# Recoil window for inelastic neutron scattering: limits and scaling

A neutron of kinetic energy $E$ strikes an oxygen-16 nucleus in a gate oxide and leaves it excited by $Q$. Which recoil energies $T$ can the nucleus receive?

**Premises.** The nucleus is free and at rest before the collision. Its mass is $A$ neutron masses, and the mass added by excitation is dropped. The motion is Newtonian, so $E\ll m_nc^2$. $T$ is the laboratory kinetic energy before the nucleus emits any photon.

**Setting.** $E=$ 10 MeV, $Q=$ 6.13 MeV and a target mass of 15.995 amu, so $A=$ 15.86. The ratio $E/m_nc^2$ is 0.011.

## 1. Count the groups

The quantities $T,E,Q$ and the two masses contain two independent dimensions, energy and mass. Five quantities therefore give three groups: $T/E$, $Q/E$ and $A$. The scattering angle is a further pure number.

> **Predict:** two parameters, $Q/E$ and $A$, seem to control the window's edges. Could one be enough once $T$ is measured in a better unit?

## 2. Derive the window

Let $v$ be the incident neutron speed. The centre of mass moves at $V=v/(1+A)$. In its frame the nucleus arrives with speed $V$, and the total kinetic energy is $AE/(1+A)$. Excitation removes $Q$ while the momenta stay opposite and equal, so both speeds shrink by the factor

$$b=\sqrt{1-\frac{Q(1+A)}{AE}} .$$

If the neutron turns through $\theta$ in this frame, the nucleus leaves opposite to it. Adding $V$ back gives

$$T=\frac{AE}{(1+A)^2}\left(1+b^2-2b\cos\theta\right).$$

This is linear in $\cos\theta$, so its extremes lie at $\theta=0$ and $\theta=\pi$:

$$T_\pm=\frac{AE}{(1+A)^2}(1\pm b)^2 .$$

A real $b$ requires $E\ge E_{\rm th}=Q(1+A)/A$.

For the setting, $E_{\rm th}=$ 6.52 MeV, and the window runs from 0.0937 MeV to 1.41 MeV.

## 3. Collapse to one parameter

Define

$$x=\frac{E}{E_{\rm th}},\qquad T_0=\frac{Q}{1+A}.$$

Then $AE/(1+A)^2=xT_0$ and $b=\sqrt{1-1/x}$, so

$$\frac{T_\pm}{T_0}=\left(\sqrt{x}\pm\sqrt{x-1}\right)^2 .$$

The answer to the prediction is yes: in units of $T_0$, the edges depend on $x$ alone.

> **Predict:** the upper edge rises with $x$. What must the lower edge do?

Multiply the two edges. Since $(\sqrt x+\sqrt{x-1})(\sqrt x-\sqrt{x-1})=1$,

$$T_+T_-=T_0^2,\qquad T_++T_-=T_0(4x-2).$$

The lower edge falls as the upper one rises, and their geometric mean stays at $T_0$. Here $x=$ 1.53 and $T_0=$ 0.364 MeV.

## 4. Neutron energy: low and high

**Near threshold.** Put $x=1+\delta$ with $\delta\ll1$. Squaring gives $1+2\delta\pm2\sqrt{\delta(1+\delta)}$, hence

$$\frac{T_\pm}{T_0}=1\pm2\sqrt\delta+2\delta\pm\delta^{3/2}+\dots$$

At threshold the window is the single energy $T_0$. It opens as a square root.

> **Predict:** far above threshold, does the lower edge approach a constant or zero?

**Far above threshold.** Take $x\gg1$ while keeping $E\ll m_nc^2$. The sum rule gives $T_+\approx T_0(4x-2)$. The product rule then gives $T_-$, and subtracting $T_-$ from the sum refines $T_+$:

$$\frac{T_-}{T_0}=\frac1{4x}+\frac1{8x^2}+\dots,\qquad
\frac{T_+}{T_0}=4x-2-\frac1{4x}+\dots$$

In the original variables the leading terms are

$$T_-\approx\frac{Q^2}{4AE},\qquad T_+\approx\frac{4AE}{(1+A)^2}-\frac{2Q}{1+A}.$$

The lower edge tends to zero as $1/E$. The first term of $T_+$ is the elastic maximum, 2.23 MeV in this setting.

The full edges $T_\pm/T_0$ are compared here with the high-energy forms $4x-2$ and $1/(4x)+1/(8x^2)$ as functions of $x$ alone. The forms merge with the full edges as $x$ grows, but they miss the closing of the window at threshold, where both full edges meet at $T_0$. At the setting's $x=$ 1.53, marked by the vertical line, the approximate lower edge still lies visibly below the full one.

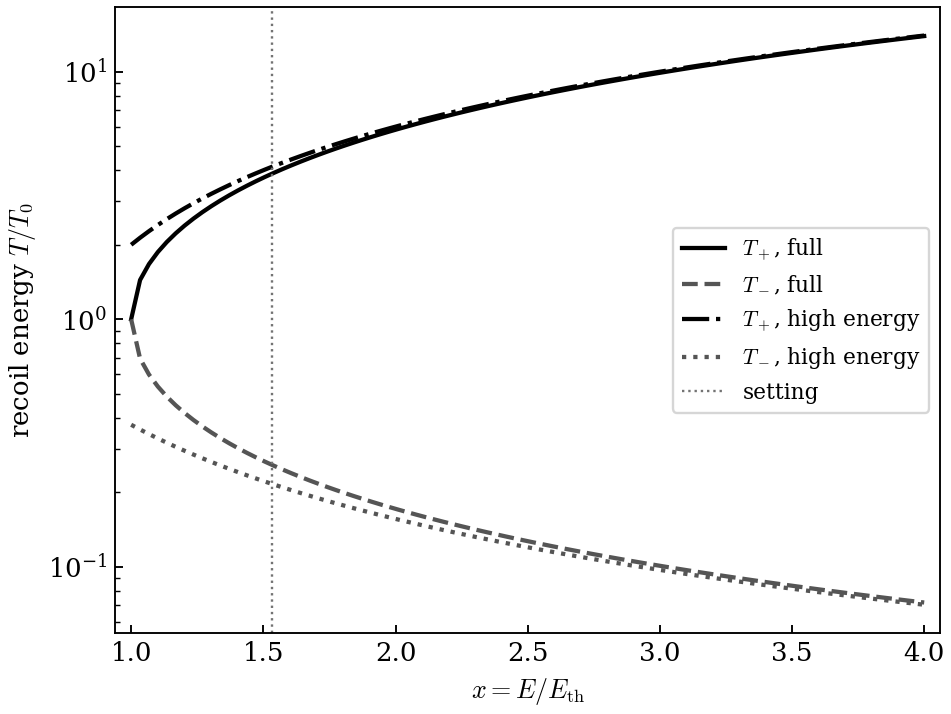

**Crossover.** The width is $T_+-T_-=4T_0\sqrt{\delta(1+\delta)}$. Its leading forms are $4T_0\sqrt\delta$ for small $\delta$ and $4T_0\delta$ for large $\delta$. They meet at $\delta=1$, or $E=2E_{\rm th}=$ 13.0 MeV. The setting lies on the threshold side of this crossover.

## 5. Excitation energy: small and large

Hold $E$ and $A$ fixed. The largest reachable excitation is $Q_{\max}=AE/(1+A)$, which is 9.41 MeV here, and $x=Q_{\max}/Q$.

For $Q\ll Q_{\max}$, the high-$x$ formulas apply. Excitation lowers the upper edge linearly in $Q$ and lifts the lower edge quadratically.

For $Q$ close to $Q_{\max}$, set $\eta=1-Q/Q_{\max}$. Then $b=\sqrt\eta$ and

$$T_\pm=\frac{Q_{\max}}{1+A}\left(1\pm2\sqrt\eta+\eta\right).$$

The crossover $x=2$ becomes $Q=Q_{\max}/2$.

## 6. Target mass: heavy and light

> **Predict:** if $A$ grows at fixed $E>Q$, does the window close or merely slide towards zero energy?

**Heavy target.** Let $s=\sqrt{1-Q/E}$. Expanding in $1/A$ at fixed $s>0$,

$$b\approx s-\frac{1-s^2}{2As},\qquad \frac{A}{(1+A)^2}\approx\frac1A\left(1-\frac2A\right).$$

Combining these gives

$$T_+\approx\frac{E(1+s)^2}{A}\left[1-\frac{1+s}{sA}\right],\qquad
T_-\approx\frac{E(1-s)^2}{A}\left[1+\frac{1-s}{sA}\right].$$

Both edges fall as $1/A$, while their ratio tends to the constant $(1+s)^2/(1-s)^2$. The window slides towards zero without closing in ratio.

For the upper edge, the correction equals the leading term in size at $A=(1+s)/s$. This marks the crossover at 2.61 for the setting's $E$ and $Q$, below the oxygen value of $A$.

**Light target.** Treat $A$ as continuous. Excitation requires $A\ge A_{\min}=Q/(E-Q)$, here 1.58. With $A=A_{\min}(1+\epsilon)$ and $\epsilon\ll1$, one finds $\delta\approx\epsilon(1-Q/E)$, so

$$T_\pm\approx Q\left(1-\frac QE\right)\left[1\pm2\sqrt{\epsilon\left(1-\frac QE\right)}\right].$$

The window closes at a finite recoil energy.

## 7. Put the limits to work

> **Predict:** which expansion comes closest for the setting: threshold, high energy or heavy target?

The threshold row keeps terms through $\delta$. The high-energy row uses $4x-2$ and $1/(4x)+1/(8x^2)$. The heavy-target row includes the bracketed corrections.

| Formula | $T_-$ (MeV) | $T_+$ (MeV) |
|---|---:|---:|
| Full window | 0.0937 | 1.41 |
| Threshold | 0.221 | 1.28 |
| High energy | 0.0785 | 1.50 |
| Heavy target | 0.0935 | 1.39 |

The heavy-target form is closest at both edges.

**Final step: invert the scaling.** What neutron energy first permits a chosen recoil $T\ge T_0$ through this excitation? Set $r=T/T_0$ and place $T$ at the upper edge. The lower edge is then $T_0/r$, and the sum rule $r+1/r=4x-2$ yields

$$E_{\min}(T)=E_{\rm th}\frac{(1+r)^2}{4r}.$$

For a chosen recoil of 1 MeV, this gives $E_{\min}=$ 8.33 MeV.